Carbonate band splitting: mixing with the symmetric stretch

Model

Planar CO₃, bonds at 120°, harmonic stretches r₁, r₂, r₃, no bending forces. The force matrix F is positive definite, with diagonal entries k and off-diagonal entries k′. Wilson's kinetic matrix G has diagonal entries 1/mO + 1/mC and off-diagonal entries −1/(2mC). Squared angular frequencies are the eigenvalues of GF. Monodentate binding through oxygen 1 acts solely by F₁₁ → k + d.

Symmetry coordinates:

s = (r₁ + r₂ + r₃)/√3, a = (2r₁ − r₂ − r₃)/√6, b = (r₂ − r₃)/√2.

At d = 0 they diagonalise both matrices:

s (symmetric): GA = 1/mO, kA = k + 2k′, ωs² = GA kA.
a, b (degenerate): GE = 1/mO + 3/(2mC), kE = k − k′, ω² = GE kE.

Take ω > ωs. Define x = d/kE and the signed splitting Δ = ωa − ωb.

Where the assumption enters

Since r₁ = s/√3 + √(2/3) a, the added energy d r₁²/2 leaves b untouched: ωb = ω. In the coordinates s/√GA and a/√GE, the remaining problem is a symmetric 2 × 2 matrix with diagonal entries P, Q and coupling V:

P = GA(kA + d/3), Q = GE(kE + 2d/3), V = (d/3)√(2 GA GE).

Assumption: a does not mix with s, so V is dropped. Then ωa = √Q = ω√(1 + 2x/3), and to first order

Δ = ωx/3 = ωd/(3kE). (1)

Changing bonds 2 and 3 by d instead equals changing all three by d and bond 1 by −d. The uniform change splits nothing, so Δ = −ωx/3: same size, order reversed.

First correction

Keep V. The secular equation is (λ − P)(λ − Q) = V². With gap D = Q − P > 2|V|, its upper root is

ωa² = Q + [√(D² + 4V²) − D]/2 = Q + V²/D + O(V⁴). (2)

Taking the square root, mixing raises ωa by

δ = V²/(2D√Q) (3)

to order V². The shift is upward for either sign of d: it narrows the splitting for a weakened bond and widens it for a stiffened one.

For x → 0, D → ω² − ωs² and δ → ωρx²/9, where ρ = GA kE/(ω² − ωs²). Expanding √Q adds −ωx²/18, so

Δ(one bond) = ω[x/3 + (2ρ − 1)x²/18] + O(x³).

For two changed bonds, Q = ω²(1 + x/3), ωb = ω√(1 + x), and V changes sign, leaving the leading mixing shift unchanged:

Δ(two bonds) = ω[−x/3 + (ρ + 1)x²/9] + O(x³).

The sum is ω(4ρ + 1)x²/18 > 0 at second order, where the two splittings therefore cease to be equal and opposite.

Size for monodentate carbonate on MgO

Take mC = 12 amu and mO = 16 amu. Represent the adsorbate by the assumed values k = 750 N/m, k′ = 150 N/m and d = −150 N/m; all results are this model's. Frequencies are quoted as wavenumbers, divided by 2πc.

The unperturbed stretches lie at 1382 cm⁻¹ (degenerate) and 1055 cm⁻¹ (symmetric). Here x = −0.25, ρ = 0.80 and 2|V|/D = 0.49.

Linear result (1): Δ = -115.2 cm⁻¹
V dropped, √Q unexpanded: Δ = -120.4 cm⁻¹
With correction (3): Δ = -107.8 cm⁻¹
Full root in (2): Δ = -108.5 cm⁻¹

The correction is δ = 12.6 cm⁻¹, or 11% of the linear splitting; the full mixing shift is 11.9 cm⁻¹. The small-x form of δ gives less, 7.7 cm⁻¹, because it omits the reduction of D and Q by the weakened bond. Mixing outweighs the opposing curvature of √Q, leaving the full splitting 5.8% smaller in magnitude than (1).

The departure of Δ from the linear result (1) changes sign when mixing is included: plotted against d for one changed bond, at k = 750 N/m and k′ = 150 N/m, it is negative with V dropped and positive for the full root in (2). Correction (3) follows the full root closely and overshoots visibly only for a strongly weakened bond. The second-order term alone is symmetric in d, whereas the full departure is much larger for a weakened bond, which narrows the gap D, than for a stiffened one.

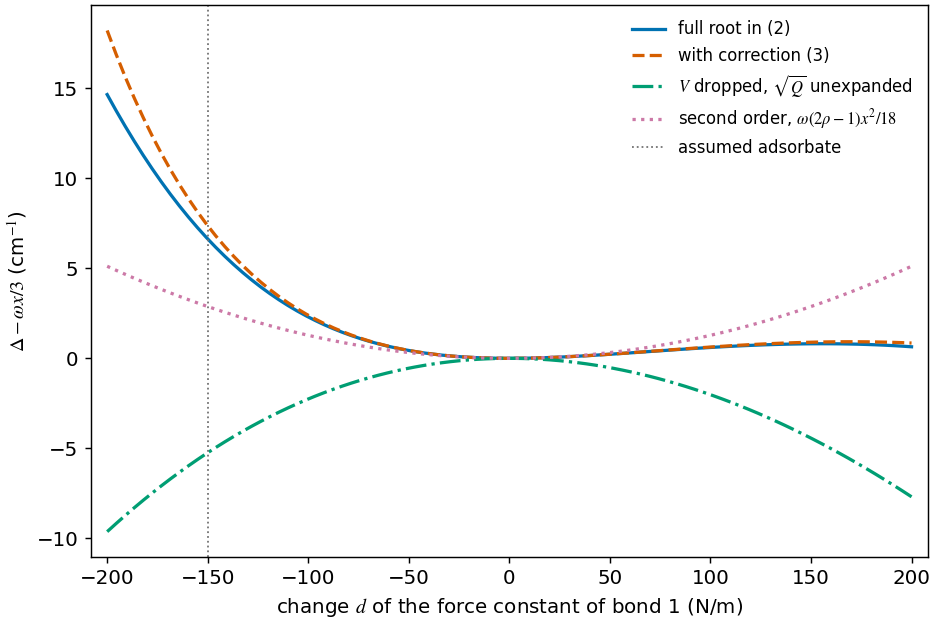

